\subsection*{Balance and dimensionless groups}

I describe the etching of Si$_{1-x}$Ge$_x$ with O$_2$, HF and trimethylaluminium by the net effect of one cycle on a surface zone. The zone holds $m$ atoms (Si plus Ge) per area and is fully mixed before each cycle. Its Ge fraction after $n$ cycles is $g_n$, with $g_0=x$. A cycle removes $a(1-g_n)$ Si atoms and $bg_n$ Ge atoms per area. The zone then refills with bulk material and has no other exchange with the bulk. I take $a$, $b$ and $m$ constant, with $0<a,b<m$ and $0<x<1$.

With the removal per cycle $R_n=a(1-g_n)+bg_n$, the Ge balance is
\begin{equation}\label{eq:balance}
m(g_{n+1}-g_n)=xR_n-bg_n=ax-Dg_n,\qquad D=ax+b(1-x).
\end{equation}
Since $a$, $b$ and $m$ share one dimension, $g_n$ depends on $n$ and three groups: $x$, the selectivity $s=a/b$, and $\epsilon=a/m$. The exchange $(a,b,x,g)\to(b,a,1-x,1-g)$ leaves the balance unchanged and maps $s<1$ onto $s>1$.

The fixed point is $g_*=ax/D$, and each cycle multiplies the distance from it by $1-\kappa$:
\begin{equation}\label{eq:solution}
g_n=g_*-(g_*-x)(1-\kappa)^n,\qquad
\kappa=\frac{D}{m}=\epsilon\left(x+\frac{1-x}{s}\right).
\end{equation}
The distance falls by a factor $e$ in $N=-1/\ln(1-\kappa)$ cycles. At the fixed point the removal is $R_*=ab/D$, and Eq.~\eqref{eq:balance} gives $bg_*/R_*=x$: the removed material has the bulk composition. Neither $g_*$ nor $R_*$ depends on $m$.

\subsection*{Selectivity and composition}

I define $u=sx/(1-x)$, so that $D=b(1-x)(1+u)=ax(1+1/u)$. Expanding $1/D$ on either side of $u=1$ gives
\begin{align}
\left(g_*,\,R_*,\,\frac1\kappa\right)&=\left(u,\,\frac{a}{1-x},\,\frac{m}{b(1-x)}\right)\left[1-u+O(u^2)\right],&u&\ll1,\\
\left(g_*,\,R_*,\,\frac1\kappa\right)&=\left(1,\,\frac bx,\,\frac{m}{ax}\right)\left[1-\frac1u+O(u^{-2})\right],&u&\gg1.
\end{align}
At small $u$ the Si coefficient sets the steady removal and the Ge coefficient sets the relaxation. At large $u$ they trade roles. The leading asymptotes cross at $u=1$, where $g_*=1/2$ and each is twice the true value. This crossover lies at $s_c=(1-x)/x$ for fixed $x$, or $x_c=1/(1+s)$ for fixed $s$.

Near the pure elements, at fixed $s$,
\begin{align}
g_*&=sx\left[1-(s-1)x+\dots\right],&x&\to0,\\
1-g_*&=\frac{1-x}{s}\left[1+\left(1-\frac1s\right)(1-x)+\dots\right],&x&\to1.
\end{align}
With $\delta=s-1$ the enrichment is
\begin{equation}
g_*-x=\frac{x(1-x)\delta}{1+x\delta}=x(1-x)\delta\left[1-x\delta+O(\delta^2)\right],
\end{equation}
so Ge accumulates for $s>1$ and is depleted for $s<1$. For $s>1$, setting $\partial g_*/\partial x=s/(1+x\delta)^2=1$ locates the largest enrichment, $(\sqrt s-1)/(\sqrt s+1)$, at $x=1/(1+\sqrt s)$.

\subsection*{Zone size}

For a thick zone, $\epsilon\to0$, expanding the logarithm gives
\begin{equation}
N=\frac mD-\frac12-\frac{\kappa}{12}+O(\kappa^2).
\end{equation}
For $s>1$ the thin limit is $\epsilon\to1$, where $\kappa\to\kappa_1=x+(1-x)/s$. Using $dN/d\kappa=-N^2/(1-\kappa)$, I find
\begin{equation}
N=N_1+\frac{N_1^2\kappa_1}{1-\kappa_1}(1-\epsilon)+\dots,\qquad N_1=-\frac{1}{\ln(1-\kappa_1)}.
\end{equation}
I place the crossover to single-cycle relaxation at $N=1$, or $\kappa=1-1/e$. For $s>1$ and $x<1-1/e$, thinning the zone reaches it if and only if $s<s_1=(1-x)/(1-1/e-x)$.

\subsection*{Number of cycles}

Because $R_n=R_*+(a-b)(g_*-g_n)$, the total removal in $n$ cycles follows from Eq.~\eqref{eq:solution} as a geometric sum:
\begin{equation}
T_n=\sum_{j=0}^{n-1}R_j=nR_*+\Delta\left[1-(1-\kappa)^n\right],\qquad
\Delta=\frac{R_0-R_*}{\kappa}=m\,\frac{(g_*-x)^2}{x(1-x)}.
\end{equation}
The offset $\Delta$ is positive for $s\ne1$, so the etch slows whichever element is preferred. For $n\kappa\ll1$,
\begin{equation}
T_n=nR_0-\tfrac12n(n-1)\kappa(R_0-R_*)+\dots,
\end{equation}
while for $n\gg N$, $T_n$ approaches $nR_*+\Delta$ with correction $-\Delta e^{-n/N}$. The lines $nR_0$ and $nR_*+\Delta$ cross at $n=1/\kappa$. The offset stays finite at both extremes of selectivity:
\begin{equation}
\frac{\Delta}{m}=
\begin{cases}
\dfrac{x}{1-x}\left[1-\dfrac{2s}{1-x}+\dots\right],&s\to0,\\[2ex]
\dfrac{1-x}{x}\left[1-\dfrac{2}{sx}+\dots\right],&s\to\infty.
\end{cases}
\end{equation}
The mean removal $T_n/n$ exceeds $R_*$ by the fraction $(n_\Delta/n)(1-e^{-n/N})$, where
\begin{equation}
n_\Delta=\frac{\Delta}{R_*}=\frac{x(1-x)(s-1)^2}{s\kappa}.
\end{equation}
The mean therefore converges as $1/n$, although $R_n$ converges exponentially.

\subsection*{Numbers for the setting}

For Si$_{0.85}$Ge$_{0.15}$ I assume $m=50$~nm$^{-2}$, $a=2$~nm$^{-2}$, $b=0.5$~nm$^{-2}$ and a composition-independent atomic density $\rho=50$~nm$^{-3}$ that converts counts to depths. The results below belong to this model.

The groups are $s=4.0$, $\epsilon=0.040$ and $u=0.706$, so the model lies below the crossover $s_c=5.67$. The zone goes to $g_*=0.414$ with $N=68.5$ cycles, against the leading estimate $m/D=69.0$. As $s$ exceeds $s_1=1.76$, no zone size gives single-cycle relaxation; the lower bound is $N_1=2.22$.

The depth per cycle falls from 0.355~\AA{} to 0.276~\AA. It comes within 1\,\% of its steady value after 230 cycles, whereas the mean needs about 2000 cycles.

A long tail keeps the mean depth $T_n/(n\rho)$ above the steady value well after the depth per cycle $R_n/\rho$ has settled there. Both are plotted against $n$ for $x=0.15$, $s=4.0$ and $\epsilon=0.040$. Beyond $N=68.5$ cycles the excess of $R_n$ dies out exponentially, while the mean still carries the faster early cycles and its relative excess falls only as $n_\Delta/n$.

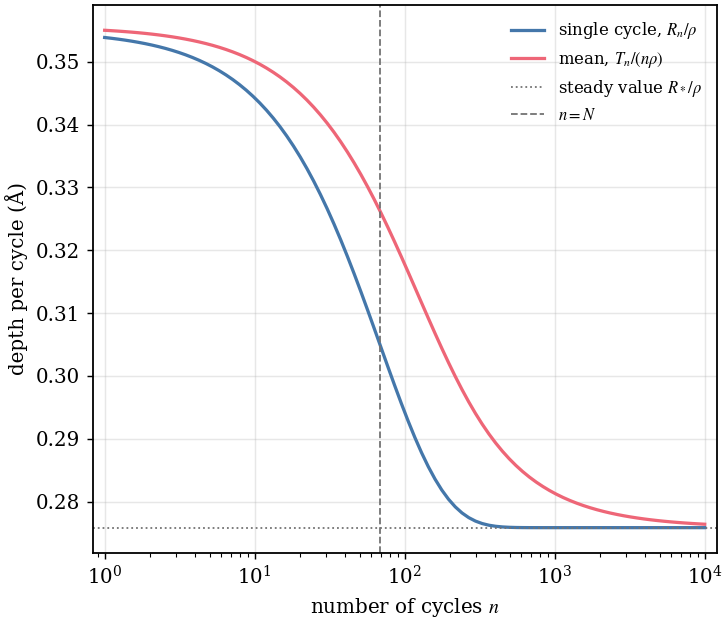

Varying $b$ through further assumed selectivities, at fixed $a$, $m$ and $x$, gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ & $g_*$ & $N$ & $R_*/\rho$ (\AA) & $\Delta/\rho$ (nm) & $n_\Delta$\\
\hline
0.25 & 0.0423 & 6.5 & 0.451 & 0.0911 & 2.0\\
4 & 0.414 & 68.5 & 0.276 & 0.546 & 19.8\\
20 & 0.779 & 129.4 & 0.104 & 3.11 & 299\\
100 & 0.946 & 157.2 & 0.0252 & 4.97 & 1971\\
\hline
\end{tabular}
\end{center}

As $s\to\infty$, $N$ saturates at $-1/\ln(1-\epsilon x)=166$, while $n_\Delta$ grows as $(1-x)s/\epsilon$. In this limit $R_*\to0$: the zone fills with Ge, and the etched depth tends to $m(1-x)/(\rho x)=5.67$~nm.